Rigid shift of the transfer curve by stored charge: the assumption of no direct control-gate coupling

STATEMENT

Let a floating-gate cell have a constant capacitance C_PP between control gate and floating gate. If the control gate acts on the channel through the floating gate alone, a change ΔQ of the stored charge moves the whole curve of drain current I_D against control-gate voltage V_CG, at fixed other terminal voltages, by

ΔV_CG = −ΔQ/C_PP.  (1)

The channel capacitance may be nonlinear. Now let a constant capacitance C_X also join the control gate directly to the channel. In the one-node channel model defined below, the curve still moves rigidly, but by

ΔV_CG = −(ΔQ/C_PP) / (1 + ρ),  ρ = C_X C_Σ / (C_PP C_T).  (2)

Here C_T is the capacitance from floating gate to channel, C_O that from floating gate to all other terminals, and C_Σ = C_PP + C_T + C_O. To first order in C_X, the correction to (1) is +ρ ΔQ/C_PP. It has the opposite sign to the leading term, so it shortens the shift.

CONVENTIONS

Q is the net charge on the floating gate; added electrons make ΔQ negative and move the curve to higher V_CG. All voltages refer to the grounded body. C_PP keeps the same value in (1) and (2).

WHERE THE ASSUMPTION ENTERS

With the other terminals fixed, the charge on the floating gate is

Q = C_PP (V_FG − V_CG) + G(V_FG),  (3)

where G is the charge facing the channel and the other terminals. It may be any nonlinear function. The current is I_D = f(V_FG). Solving (3) for the control-gate voltage gives

V_CG = V_FG + [G(V_FG) − Q]/C_PP.  (4)

Let V_FG run through its values as a parameter. Each value fixes one current f(V_FG) and, by (4), one V_CG. Changing Q by ΔQ leaves the current at that parameter value unchanged and adds −ΔQ/C_PP to V_CG. The added term is the same at every point, which proves (1).

The assumption is used twice: V_CG appears neither in f nor in G. If the control gate also reaches the channel directly, equal current no longer implies equal V_FG, and the step from (4) to (1) fails.

THE MODEL WITH DIRECT COUPLING

Treat the channel as one node with a uniform surface potential ψ. At fixed other terminal voltages, let both the current and the semiconductor charge −Q_S be functions of ψ. The function Q_S(ψ) may be nonlinear. Charge balance at the two nodes reads

Q_S(ψ) = C_T (V_FG − ψ) + C_X (V_CG − ψ),  (5)
Q = C_PP (V_FG − V_CG) + C_T (V_FG − ψ) + C_O (V_FG − V_O),  (6)

where V_O is the fixed, capacitance-weighted mean voltage of the other terminals. Constant flat-band offsets are set to zero.

PROOF OF THE CORRECTED SHIFT

Compare two states with the same current at the same ψ. Then Q_S(ψ) is also the same, whatever its form. The difference of (5) between the two states is

0 = C_T ΔV_FG + C_X ΔV_CG, so ΔV_FG = −(C_X/C_T) ΔV_CG.

The floating gate therefore does not return to its old potential. It settles at a displaced one that offsets the direct action of the control gate. The difference of (6) is

ΔQ = C_Σ ΔV_FG − C_PP ΔV_CG = −(C_PP + C_X C_Σ/C_T) ΔV_CG.

Dividing by the bracket gives (2). Neither ψ nor Q_S remains in the result, so every point of the curve moves equally. Direct coupling changes the length of the shift and leaves its rigidity intact.

For the first correction, use the identity

1/(1 + ρ) = 1 − ρ + ρ²/(1 + ρ).

The term −ρ multiplies −ΔQ/C_PP and gives +ρ ΔQ/C_PP. The last term is the full remainder.

MEANING OF ρ

At fixed Q and ψ, (6) shows that a rise δV of the control gate lifts the floating gate by (C_PP/C_Σ) δV. On the right of (5), this raises the floating-gate term C_T (V_FG − ψ) by (C_T C_PP/C_Σ) δV and the direct term C_X (V_CG − ψ) by C_X δV. The ratio of the second rise to the first is ρ. Written out,

ρ = C_X [1/C_PP + 1/C_T + C_O/(C_PP C_T)].

Thus C_O, which is absent from (1), enters the correction. A small ratio C_X/C_PP does not by itself make ρ small; C_X/C_T matters as well.

SIZE IN A NAND CELL SENSED AT 100 nA

Take a model cell with these assumed parameters:

C_PP = 4 × 10⁻¹⁸ F
C_T = 2 × 10⁻¹⁸ F
C_O = 10⁻¹⁸ F, with V_O = 0
C_X = 10⁻¹⁹ F
temperature T = 300 K

For weak inversion, let

I_D = I_X exp[(ψ − 2φ_F)/φ_t],  φ_t = k_B T/e,

with an assumed current scale I_X = 1000 nA at the fixed drain voltage and an assumed bulk potential φ_F = 0.45 V. The semiconductor charge is taken as depletion charge, Q_S = Q_B √(ψ/(2φ_F)), with an assumed Q_B = 2 × 10⁻¹⁸ C. The sensing current then corresponds to ψ = 0.840 V, which lies between φ_F and 2φ_F, the range of weak inversion.

Eliminating V_FG from (5) and (6) gives the control-gate voltage at a chosen ψ:

V_CG = [Q_S(ψ) + (C_T + C_X)ψ − C_T(Q + C_Tψ)/C_Σ] / (C_T C_PP/C_Σ + C_X).

Let the cell start at Q = 0 and receive 50 electrons. The model gives:

At 100 nA: V_CG moves from 2.59 V to 4.43 V.
At 1 nA: V_CG moves from 2.33 V to 4.17 V.

Both points move by 1.84 V, although Q_S is nonlinear. The parts of this shift are:

Shift without direct coupling, (1): 2.00 V
Coupling ratio ρ: 0.0875
First correction, +ρ ΔQ/C_PP: −0.175 V
Remainder after the first correction: 0.0141 V
Shift with direct coupling, (2): 1.84 V

The first correction is 8.75 % of the uncorrected shift in magnitude. The full reduction, including the remainder, is 8.05 %.

C_X/C_PP is varied through C_X in the plot of the shift ΔV_CG, with C_PP, C_T and C_O held at the values of the model cell and 50 electrons added. As the direct coupling grows, the shift (2) falls ever further below the constant value (1), and the first-order form falls faster still. At the model cell's ratio of 0.0250, marked by the vertical line, the first-order form is still close to (2).

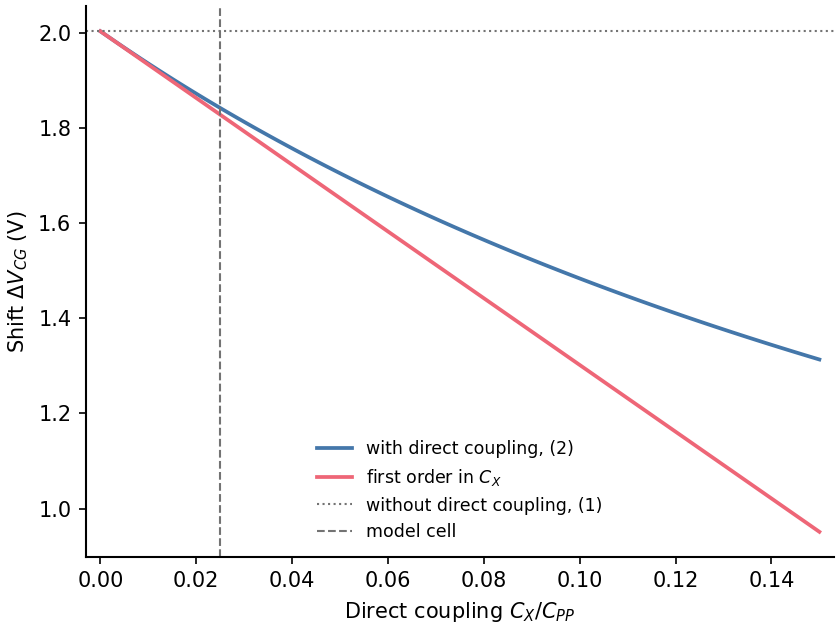

The same factor affects a charge inferred from the measured shift. Equation (1) would assign 46.0 added electrons to this cell instead of 50. The corrected inversion is

ΔQ = −C_PP (1 + ρ) ΔV_CG.

These sizes belong to the model cell. The choice of sensing current does not alter them: within the one-node model, ρ contains capacitances alone.